\section*{Hartree screening of the field-induced gap in Bernal bilayer graphene}

\subsection*{Model and result}

Layer 1 lies at $z=0$ and layer 2 at $z=c_0$. The electron charge is $-e$ and the temperature is zero. An electron has potential energy $-u$ on layer 1 and $+u$ on layer 2, and $U=2u$. Keep the in-plane nearest-neighbour hopping, linearised about each valley with velocity $v$, and the hopping $\gamma_1>0$ between the stacked sites $B_1$ and $A_2$. In the basis $(A_1,B_1,A_2,B_2)$, with $q=v|\mathbf p|$,
\begin{equation}
H=\begin{pmatrix}-u&q&0&0\\ q&-u&\gamma_1&0\\ 0&\gamma_1&u&q\\ 0&0&q&u\end{pmatrix}=H_0+u\tau,
\qquad \tau=\mathrm{diag}(-1,-1,1,1).
\label{eq:H}
\end{equation}
The phase of $\mathbf p$ has been absorbed into the orbitals $A_1$ and $B_2$, so both valleys have this matrix. With $x=q^2$, the number of states per area in one band, spin and valley included, is
\begin{equation}
4\,\frac{2\pi p\,dp}{(2\pi\hbar)^2}=\frac{n_\perp}{\gamma_1^2}\,dx,
\qquad n_\perp=\frac{\gamma_1^2}{\pi\hbar^2v^2}.
\label{eq:measure}
\end{equation}
The bands $\pm E_-$ and $\pm E_+$, with $0\le E_-<E_+$, are the zeros of
\begin{equation}
\det(E-H)=E^4-(\gamma_1^2+2u^2+2x)E^2+(x-u^2)^2+\gamma_1^2u^2 .
\label{eq:det}
\end{equation}
As a quadratic in $x$ this has real roots if $4E^2u^2+\gamma_1^2(E^2-u^2)\ge0$, with equality at $x=E^2+u^2$. The gap is therefore
\begin{equation}
E_g=\frac{\gamma_1|U|}{M},\qquad M=\sqrt{\gamma_1^2+U^2},
\label{eq:gap}
\end{equation}
which tends to $|U|$ for $|U|\ll\gamma_1$.

Let $n_1$ and $n_2$ be the excess electron densities of the layers, and put $n=n_1+n_2$, $\Delta n=n_2-n_1$ and $\nu=|n|/n_\perp$. By \eqref{eq:measure}, carriers that fill a disc occupy $x<x_F=\nu\gamma_1^2$. Each layer is a uniform sheet of charge, and the space between the sheets has background permittivity $\varepsilon_0\varepsilon_r$. Two gates fix the $z$ components of the displacement field, $D_b$ below the bilayer and $D_t$ above it. Gauss's law gives the interlayer value $D_m=D_b-en_1=D_t+en_2$, so
\begin{equation}
en=D_b-D_t,\qquad D_m=\bar D+\tfrac12e\,\Delta n,\qquad \bar D=\tfrac12(D_b+D_t).
\label{eq:gauss}
\end{equation}
Define the unscreened asymmetry $U_{\rm ext}$, the coupling $\Lambda$ and the dimensionless response $L$ by
\begin{equation}
U_{\rm ext}=\frac{ec_0\bar D}{\varepsilon_0\varepsilon_r},\qquad
\Lambda=\frac{c_0e^2n_\perp}{2\gamma_1\varepsilon_0\varepsilon_r},\qquad
\Delta n=-\frac{n_\perp U}{2\gamma_1}\,L .
\label{eq:defs}
\end{equation}

Both routes below lead to
\begin{equation}
U=\frac{U_{\rm ext}}{1+\tfrac12\Lambda L},
\label{eq:sc}
\end{equation}
where, for $|U|\ll\gamma_1$ and $\nu\ll1$,
\begin{equation}
L\simeq-\ln\left[\frac{\nu}{2}+\frac12\sqrt{\nu^2+\Bigl(\frac{U}{2\gamma_1}\Bigr)^2}\,\right].
\label{eq:L}
\end{equation}
At neutrality this is
\begin{equation}
U=\frac{U_{\rm ext}}{1+\dfrac{\Lambda}{2}\ln\dfrac{4\gamma_1}{|U|}},
\label{eq:neutral}
\end{equation}
so $U/U_{\rm ext}\to0$ as $U_{\rm ext}\to0$. For $|U|/\gamma_1\ll\nu\ll1$, doping cuts the logarithm off at $L\simeq\ln(n_\perp/|n|)$, and $U$ is proportional to $U_{\rm ext}$.

\subsection*{Route 1: layer weights of the eigenstates and Poisson's equation}

The field between the sheets is $D_m/\varepsilon_0\varepsilon_r$. An electron moved from layer 1 to layer 2 gains the potential energy $U=ec_0D_m/\varepsilon_0\varepsilon_r$. With \eqref{eq:gauss},
\begin{equation}
U=U_{\rm ext}+\Lambda\gamma_1\frac{\Delta n}{n_\perp},
\label{eq:poisson}
\end{equation}
which is \eqref{eq:sc}. The imbalance $\Delta n$ is the sum of $\langle\tau\rangle$ over the occupied states. Split this sum at a point $x_0$ with
\begin{equation}
\gamma_1|u|,\ x_F\ \ll\ x_0\ \ll\ \gamma_1^2 .
\label{eq:window}
\end{equation}

\paragraph{Inner region, $x<x_0$.}
For $|E|,|u|,q\ll\gamma_1$, the second and third rows of $H\psi=E\psi$ give $\psi_{A_2}\simeq-q\psi_{A_1}/\gamma_1$ and $\psi_{B_1}\simeq-q\psi_{B_2}/\gamma_1$. Substitution into the other two rows leaves, on $(A_1,B_2)$,
\begin{equation}
H_2=\begin{pmatrix}-u&-x/\gamma_1\\ -x/\gamma_1&u\end{pmatrix}.
\end{equation}
Its eigenvectors are pseudospins parallel and antiparallel to a field with component $u$ along $\tau$ and $x/\gamma_1$ across it. Hence
\begin{equation}
\langle\tau\rangle_\pm=\pm\frac{\gamma_1u}{\sqrt{x^2+\gamma_1^2u^2}},
\end{equation}
with the upper sign for the conduction band. For $x<x_F$, electron doping fills both states, whose weights cancel, and hole doping empties both. In either case the valence states with $x>x_F$ remain. By \eqref{eq:measure} and \eqref{eq:defs} they contribute
\begin{equation}
L_{\rm in}=\int_{x_F}^{x_0}\frac{dx}{\sqrt{x^2+\gamma_1^2u^2}}
\simeq\ln\frac{2x_0}{x_F+\sqrt{x_F^2+\gamma_1^2u^2}} .
\label{eq:in}
\end{equation}
The filled band at $-E_+\simeq-\gamma_1$ is a state of the pair $(B_1,A_2)$, with $\langle\tau\rangle\simeq-u/\gamma_1$. It adds $x_0/\gamma_1^2$ to $L$, which vanishes in the limit \eqref{eq:window}.

\paragraph{Outer region, $x>x_0$.}
Treat $u\tau$ as a perturbation of all four bands. The eigenvectors of $H_0$ are even, $(a,b,b,a)/\sqrt2$, or odd, $(a,b,-b,-a)/\sqrt2$. On $(a,b)$, $H_0$ acts as
\begin{equation}
\begin{pmatrix}0&q\\ q&\pm\gamma_1\end{pmatrix},
\end{equation}
with the upper sign for even states. Put $R=\sqrt{\gamma_1^2+4x}$, $\cos2\theta=\gamma_1/R$ and $\sin2\theta=2q/R$. The eigenstates are
\begin{equation}
\begin{array}{lll}
\text{state}&\text{energy}&(a,b)\\ \hline
\text{even, empty}&(R+\gamma_1)/2&(\sin\theta,\ \cos\theta)\\
\text{odd, empty}&(R-\gamma_1)/2&(\cos\theta,\ \sin\theta)\\
\text{even, filled}&-(R-\gamma_1)/2&(\cos\theta,\ -\sin\theta)\\
\text{odd, filled}&-(R+\gamma_1)/2&(-\sin\theta,\ \cos\theta)
\end{array}
\end{equation}
The operator $\tau$ turns an even vector into minus the odd vector with the same $(a,b)$. It therefore connects filled to empty states by two transitions, of energies $R-\gamma_1$ and $R+\gamma_1$, each with matrix element $-\cos2\theta$. Mixing between the two filled states cancels in their sum. To first order in $u$,
\begin{equation}
\sum_{\rm filled}\langle\tau\rangle
=-2u\,\frac{\gamma_1^2}{R^2}\left(\frac1{R-\gamma_1}+\frac1{R+\gamma_1}\right)
=-\frac{u\gamma_1^2}{xR}.
\end{equation}
The expansion requires $|u|\ll R-\gamma_1$, which \eqref{eq:window} ensures. With $R_0=\sqrt{\gamma_1^2+4x_0}$,
\begin{equation}
L_{\rm out}=\int_{x_0}^\infty\frac{\gamma_1\,dx}{xR}
=\ln\frac{R_0+\gamma_1}{R_0-\gamma_1}\simeq\ln\frac{\gamma_1^2}{x_0}.
\label{eq:out}
\end{equation}

\paragraph{Matching.}
The point $x_0$ drops out of the sum of \eqref{eq:in} and \eqref{eq:out}:
\begin{equation}
L\simeq\ln\frac{2\gamma_1^2}{x_F+\sqrt{x_F^2+\gamma_1^2u^2}} .
\label{eq:matched}
\end{equation}
With $x_F=\nu\gamma_1^2$ and $u=U/2$ this is \eqref{eq:L}, and $x_F=0$ gives \eqref{eq:neutral}. The outer region supplies the upper cutoff $\gamma_1^2$ in $x$ and so fixes the factor 4 in the logarithm.

\subsection*{Route 2: minimum of the total energy}

This route uses the eigenvalues and no eigenvectors. Take as trial state the ground state of $H$ at density $n$, with $U$ as a variational parameter. Call its band energy per area $\mathcal E(U)$. The Hellmann--Feynman theorem gives $\Delta n=2\mathcal E'(U)$, and the expectation value of $H_0$ per area is $\mathcal E-U\Delta n/2$.

\paragraph{Variation.}
At fixed $D_b$ and $D_t$ the field energy outside the bilayer is constant. Between the sheets it is $c_0D_m^2/2\varepsilon_0\varepsilon_r$ per area. Insert \eqref{eq:gauss} and drop constants to obtain the Hartree energy
\begin{equation}
W(U)=\mathcal E-\frac U2\,\Delta n+\frac{U_{\rm ext}}2\,\Delta n+\frac{\Lambda\gamma_1}{4n_\perp}(\Delta n)^2 .
\end{equation}
In its derivative $\mathcal E'$ cancels against $\Delta n/2$, leaving
\begin{equation}
W'(U)=\frac12\frac{d\Delta n}{dU}\left[U_{\rm ext}-U+\Lambda\gamma_1\frac{\Delta n}{n_\perp}\right].
\end{equation}
As a minimum over states of functions linear in $U$, $\mathcal E$ is concave, so $d\Delta n/dU\le0$. The bracket thus decreases strictly and has one zero. Below that zero $W'\le0$ and above it $W'\ge0$. The zero is the minimum of $W$, and it obeys \eqref{eq:sc}.

\paragraph{Band energy.}
By \eqref{eq:det}, $\mathcal E$ is even in $U$; take $U>0$. For $u^2<E^2<u^2+\gamma_1^2$, the two roots $x$ of \eqref{eq:det} have the negative product $(E^2-u^2)(E^2-u^2-\gamma_1^2)$. There is then one Fermi circle, which runs from $x=U^2$ to $x=2\gamma_1^2+U^2$ over this energy range. The carriers therefore fill a disc in one band if
\begin{equation}
(U/\gamma_1)^2<\nu<2+(U/\gamma_1)^2 .
\label{eq:disc}
\end{equation}
Assume this, or $\nu=0$. Adding an electron at $E_-$ and removing one at $-E_-$ cost the same energy. With $S=E_++E_-$, $T=E_+-E_-$ and a cutoff $X$ independent of $U$,
\begin{equation}
\mathcal E=\frac{n_\perp}{\gamma_1^2}\left[-\int_0^XS\,dx+\frac12\int_0^{x_F}(S-T)\,dx\right].
\label{eq:band}
\end{equation}
The coefficients of \eqref{eq:det} give $E_+^2+E_-^2=\gamma_1^2+2u^2+2x$ and $E_+E_-=Q$, where $Q=\sqrt{(x-u^2)^2+\gamma_1^2u^2}$. Hence
\begin{equation}
\begin{gathered}
S^2-M^2=2(x-u^2+Q),\qquad T^2-M^2=2(x-u^2-Q),\\
(S^2-M^2)(T^2-M^2)=-\gamma_1^2U^2 .
\end{gathered}
\label{eq:ST}
\end{equation}
Add the first two relations and use the third. Both $s=S$ and $s=T$ are found to satisfy
\begin{equation}
x=\frac{s^2-\gamma_1^2}{4}-\frac{\gamma_1^2U^2}{4(s^2-M^2)} .
\end{equation}
This function increases with $s$ on each side of $s=M$, and $T<M<S$, so $s$ can replace $x$ as the integration variable:
\begin{equation}
\left(\frac{\partial s}{\partial U}\right)_xdx=-\left(\frac{\partial x}{\partial U}\right)_sds
=\frac{\gamma_1^2U}{2}\,\frac{s^2-\gamma_1^2}{(s^2-M^2)^2}\,ds=-\frac{\gamma_1^2U}{2}\,dF .
\end{equation}
Partial fractions give, with $F(\infty)=0$,
\begin{equation}
F(s)=\frac{2\gamma_1^2+U^2}{4M^3}\ln\left|\frac{s+M}{s-M}\right|+\frac{U^2s}{2M^2(s^2-M^2)} .
\end{equation}
Differentiate \eqref{eq:band} at fixed $x_F$, let $X\to\infty$, and compare $\Delta n=2\mathcal E'$ with \eqref{eq:defs}:
\begin{equation}
L=\gamma_1\bigl[F(S_0)+F(T_0)+F(S_F)-F(T_F)\bigr].
\label{eq:full}
\end{equation}
Here $S_0,T_0=\sqrt{\gamma_1^2+u^2}\pm u$ are the values at $x=0$, and the subscript $F$ marks values at $x_F$.

\paragraph{Neutrality.}
For $x_F=0$, $L=2\gamma_1F(S_0)$. Since $S_0^2-M^2=U\gamma_1^2/S_0$,
\begin{equation}
L=\frac{\gamma_1(2\gamma_1^2+U^2)}{2M^3}\ln\frac{S_0(S_0+M)^2}{U\gamma_1^2}+\frac{US_0^2}{\gamma_1M^2}.
\label{eq:L0}
\end{equation}
To first order in $U$, $S_0=\gamma_1+U/2$ and $M=\gamma_1$. The logarithm becomes $\ln(4\gamma_1/U)+U/\gamma_1$ and the last term becomes $U/\gamma_1$, so
\begin{equation}
L=\ln\frac{4\gamma_1}{U}+\frac{2U}{\gamma_1}+O\!\left(\frac{U^2}{\gamma_1^2}\ln\frac{\gamma_1}{U}\right).
\label{eq:expand}
\end{equation}
The leading term gives \eqref{eq:neutral}.

\paragraph{Doping.}
For $U/\gamma_1\to0$ and $\nu\to0$, $M$ and all four arguments in \eqref{eq:full} tend to $\gamma_1$. By \eqref{eq:ST}, the rational term of $\gamma_1F$ is of order $U/\gamma_1$ or $\nu$. Thus $\gamma_1F(s)\simeq\frac12\ln(4\gamma_1^2/|s^2-M^2|)$. The product rule in \eqref{eq:ST}, applied at $x=0$ and at $x_F$, then gives
\begin{equation}
L\simeq\ln\frac{4\gamma_1}{U}+\ln\frac{\gamma_1U}{S_F^2-M^2}
=\ln\frac{2\gamma_1^2}{x_F-u^2+Q_F}.
\end{equation}
Because $Q_F\ge\gamma_1u\gg u^2$, the shift of $x_F$ by $u^2$ drops out in this limit, and \eqref{eq:L} follows.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The Hamiltonian is \eqref{eq:H}: one interlayer hopping, equal site energies within a layer, and $v$ and $\gamma_1$ independent of field and density. The linear in-plane dispersion is extended to infinite momentum, where the integral for $\Delta n$ converges. The state is uniform and at zero temperature, with spin and valley degeneracy. Electrons interact through the mean field of two charge sheets, without exchange or correlation. The constant $\varepsilon_r$ excludes the interlayer charge transfer of the four bands, which is counted in $\Delta n$. The gate charges are held fixed.

\paragraph{Route 1.}
The window \eqref{eq:window} must exist, so $|U|\ll\gamma_1$ and $\nu\ll1$ are premises from the start. The inner region is treated to all orders in $\gamma_1u/x$ and to leading order in $x/\gamma_1^2$. The outer region is treated to all orders in $x/\gamma_1^2$ and to first order in $u$. Self-consistency is imposed through \eqref{eq:poisson}.

\paragraph{Route 2.}
The spectrum must be symmetric about zero, so that \eqref{eq:det} is quadratic in $E^2$. The bilayer must be neutral or satisfy \eqref{eq:disc}. Self-consistency and the uniqueness of its solution follow from the variation. No small parameter enters \eqref{eq:full} or \eqref{eq:L0}; smallness is used in reducing them to \eqref{eq:L}.

In the omitted range $0<\nu\le(U/\gamma_1)^2$, each carrier changes the layer imbalance by at most one electron, since $|\langle\tau\rangle|\le1$. Doping then changes $L$ by at most $2\gamma_1\nu/|U|\le2|U|/\gamma_1$. This is of the order of the first correction in \eqref{eq:expand}, so \eqref{eq:L} holds to leading order in this range too.

\subsection*{The premise $|U|\ll\gamma_1$ in an encapsulated bilayer}

Model a bilayer between two hBN spacers with the assumed parameters $\gamma_1=0.4$ eV, $v=1000$ km/s, $c_0=0.34$ nm and $\varepsilon_r=2$, and an assumed spacer permittivity $\varepsilon_s=3.5$. All results below belong to this model. The parameters give $n_\perp=0.118$ nm$^{-2}$ and $\Lambda=0.452$.

Apply $\bar D/\varepsilon_0=1$ V/nm. At neutrality the field in each spacer is $\bar D/\varepsilon_0\varepsilon_s=0.286$ V/nm. At given $\bar D$ the spacer permittivity enters neither $U_{\rm ext}$ nor $\Lambda$. The table lists solutions of \eqref{eq:sc}: $U_{\log}$ uses \eqref{eq:L}, and $U_4$ uses the four-band forms \eqref{eq:full} and \eqref{eq:L0}. The gap is \eqref{eq:gap} at $U_4$. Both doped rows satisfy \eqref{eq:disc}.

\begin{center}
\begin{tabular}{cccccc}
$\bar D/\varepsilon_0$ (V/nm) & $|n|$ (nm$^{-2}$) & $U_{\rm ext}$ (meV) & $U_{\log}$ (meV) & $U_4$ (meV) & $E_g$ (meV)\\ \hline
0.1 & 0 & 17 & 7.71 & 7.67 & 7.67\\
1 & 0 & 170 & 105 & 98.8 & 96.0\\
1 & 0.01 & 170 & 116 & 107 & 104\\
1 & 0.03 & 170 & 132 & 115 & 111
\end{tabular}
\end{center}

At neutrality and 1 V/nm, screening reduces the asymmetry by the factor $U_{\rm ext}/U_4=1.72$, and $U_4/\gamma_1=0.247$. Equation \eqref{eq:neutral} omits the positive term $2U/\gamma_1$ of \eqref{eq:expand}, and its solution exceeds $U_4$ by 6.5\%. At 0.1 V/nm the excess falls to 0.42\%. In the doped rows the carriers cancel the polarisation of the band $-E_-$ at $x<x_F$, so the screening weakens and the gap grows with $|n|$ at fixed $\bar D$.

Only at neutrality does the ratio $U/U_{\rm ext}$ keep falling as the field is reduced; at $|n|=0.01$ and 0.03 nm$^{-2}$ it levels off, because doping cuts off the logarithm. The figure shows this ratio against $\bar D/\varepsilon_0$ for both $U_4$ and $U_{\log}$, with $\gamma_1=0.4$ eV and $\Lambda=0.452$ held fixed. The two neutral curves merge at weak field, whereas in the doped bilayer $U_{\log}$ stays above $U_4$, since \eqref{eq:L} also requires $\nu\ll1$ and here $\nu=0.085$ and 0.26.

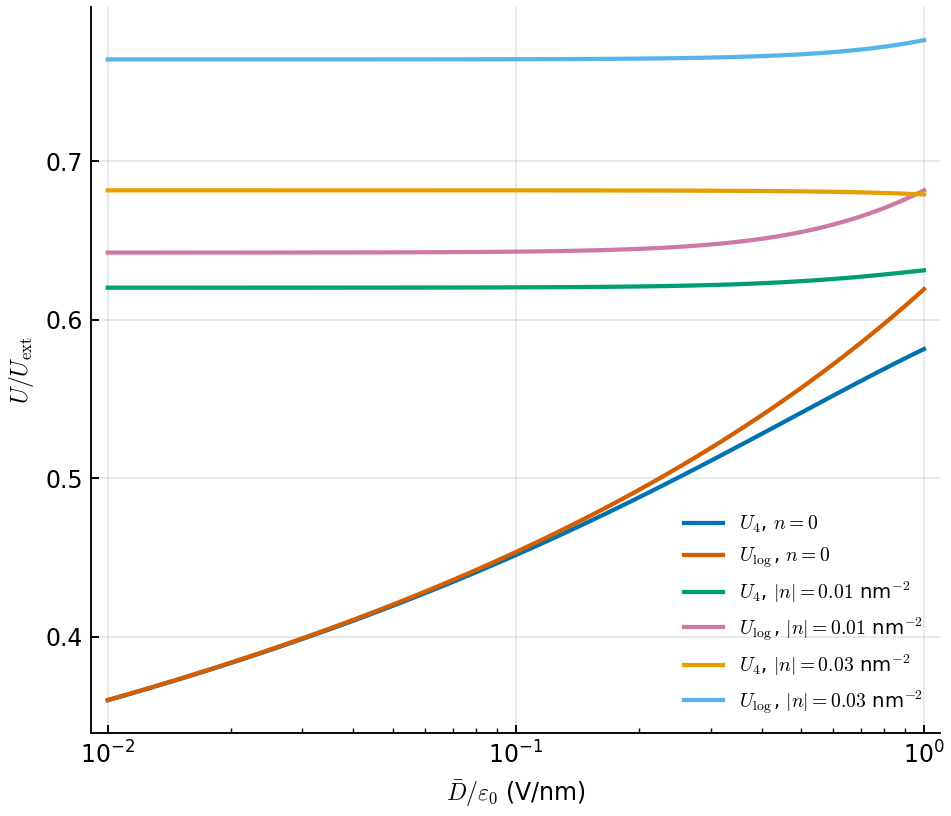

